Dear colleague,

For your NiO pellets in boron nitride, the best total absorption μx depends on what the I₀ monitor absorbs and on what it tells you. With an absorbing monitor whose thickness you can choose, the optimum is μx = 2.56, with 21.8 percent of the beam absorbed in I₀. If the monitor takes no photons and gives the exact mean flux of a Poisson beam, the optimum is μx = 2; if it gives the actual photon number, the optimum is μx = 1.59. A single photon with three possible fates is enough to derive the first result.

THE MODEL

Write t = μx, where μ is the absorption coefficient of the whole pellet and x its thickness. Each photon does one of three things:

- it is absorbed and counted in the monitor, with probability p₀ = f;
- it passes the monitor and the pellet and is counted behind them, with probability p₁ = (1 − f) e^(−t);
- it is lost in the pellet, with probability 1 − p₀ − p₁.

Send N independent photons and call the two counts n₀ and n₁. I assume ideal counting, no background and no other losses. The reading is ln(n₀/n₁). Its expected value, to leading order for large counts, is t + ln[f/(1 − f)], so a small change δμ at fixed f shifts it by x δμ. I take the unshifted reading as known, so the noise is that of one reading.

To first order in the count fluctuations, the error of the reading is the average over the N photons of a variable z. It equals 1/p₀ for the first fate, −1/p₁ for the second and 0 for the third. Its mean is 1 − 1 = 0, and its variance is

p₀/p₀² + p₁/p₁² = 1/p₀ + 1/p₁.

The variance of the reading is therefore

[1/f + e^t/(1 − f)] / N.

THE TWO OPTIMA

First vary f at fixed t. Setting the derivative to zero gives (1 − f)/f = e^(t/2), hence

f = 1/(1 + e^(t/2)).

Both terms in the bracket are convex in f, so this is the minimum. The bracket becomes (1 + e^(t/2))², and the signal to noise ratio is

S = √N (δμ/μ) t/(1 + e^(t/2)).

Now vary t, at fixed μ and δμ. With u = t/2, the condition is 1 + e^u = u e^u, or (u − 1) e^(u−1) = 1/e. The Lambert function W, defined by W e^W = y, solves it:

t = 2 + 2W(1/e) = 2.5569.

The difference 1 + e^u − u e^u starts at 2 for u = 0 and has slope −u e^u, so it crosses zero once, from above. This is the maximum. Inserting the condition into f gives f = 1 − 2/t = 0.2178, and the last factor in S becomes t − 2 = 0.557.

COMPARISON WITH A POISSON BEAM

Let the photon number now be Poisson distributed with mean N. The counts n₀ and n₁ are then independent Poisson variables, and the relative variances 1/(N p₀) and 1/(N p₁) add. This is the same variance as before, so the three-fate model reproduces the Poisson result for the ratio at leading order in 1/N.

For a noiseless monitor you must say what is known. If it is the mean flux, the relative variance of n₁ is e^t/N. If it is the actual photon number, the variance is (1 − p₁)/(N p₁) = (e^t − 1)/N, with p₁ = e^(−t). In units of √N δμ/μ:

Monitor | S | best t | peak S
absorbing, best f | t/(1 + e^(t/2)) | 2.56 | 0.557
mean flux known | t e^(−t/2) | 2 | 0.736
actual number known | t/√(e^t − 1) | 1.59 | 0.805

The familiar value 2 belongs to the second line.

The three curves draw together for thick pellets, while for thin ones the kind of monitor matters much more. Plotted is S against t at fixed N and δμ/μ, with f set to its best value at each t for the absorbing monitor. The dots mark the optima of the table.

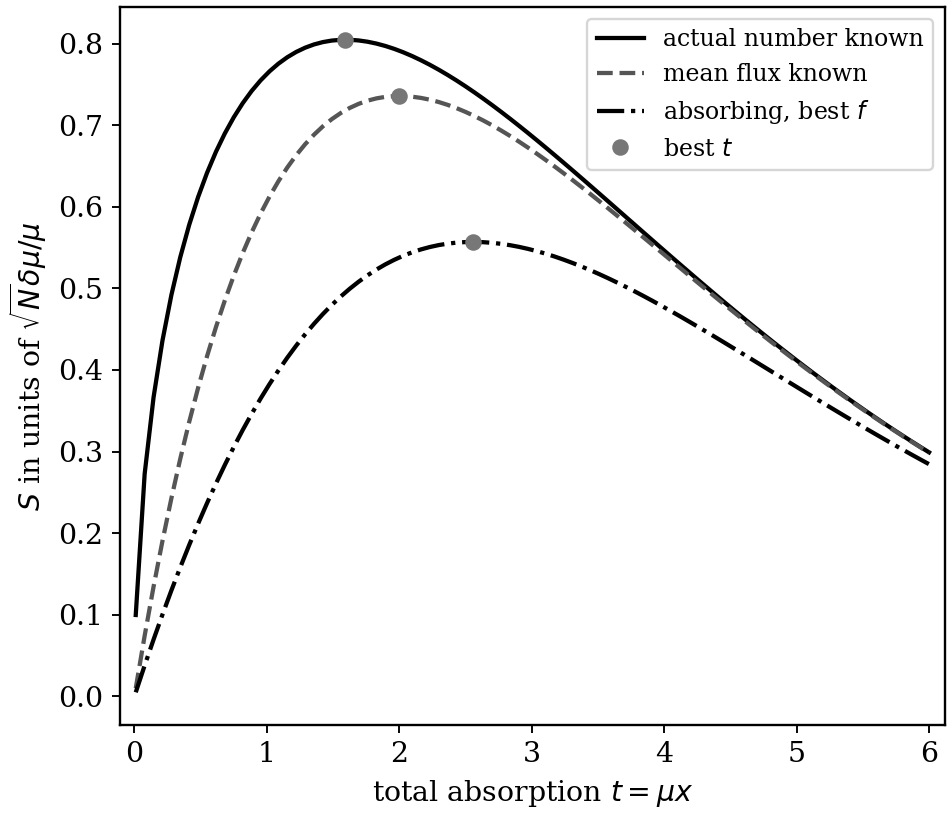

YOUR PELLET

Take a void-free, uniform pellet with 5 percent NiO by volume. The compiled cubic lattice constant a = 4.171 Å (Liu 2019), with four formula units per rock-salt cell, gives n = 4/a³ = 5.51 × 10²² cm⁻³. I assume an absorption cross-section σ = 3 × 10⁻²⁰ cm² per formula unit above the Ni K edge, and an absorption coefficient μ_BN = 8 cm⁻¹ for the boron nitride. With φ the NiO volume fraction,

μ = φnσ + (1 − φ)μ_BN = 90.3 cm⁻¹.

At fixed composition the model's best thickness is x = 283 µm, against 222 µm for t = 2.

Suppose you want S = 10 on a 0.1 percent change of σ. The diluent does not share that change, so δμ = φn δσ and δμ/μ = 0.0916 percent. You then need N = 3.84 × 10⁸ photons ahead of the monitor for each reading.

If you already have a pellet with t = 2, keep it and set the monitor to absorb 26.9 percent. For the same N, S is then 96.6 percent of its value at the joint optimum.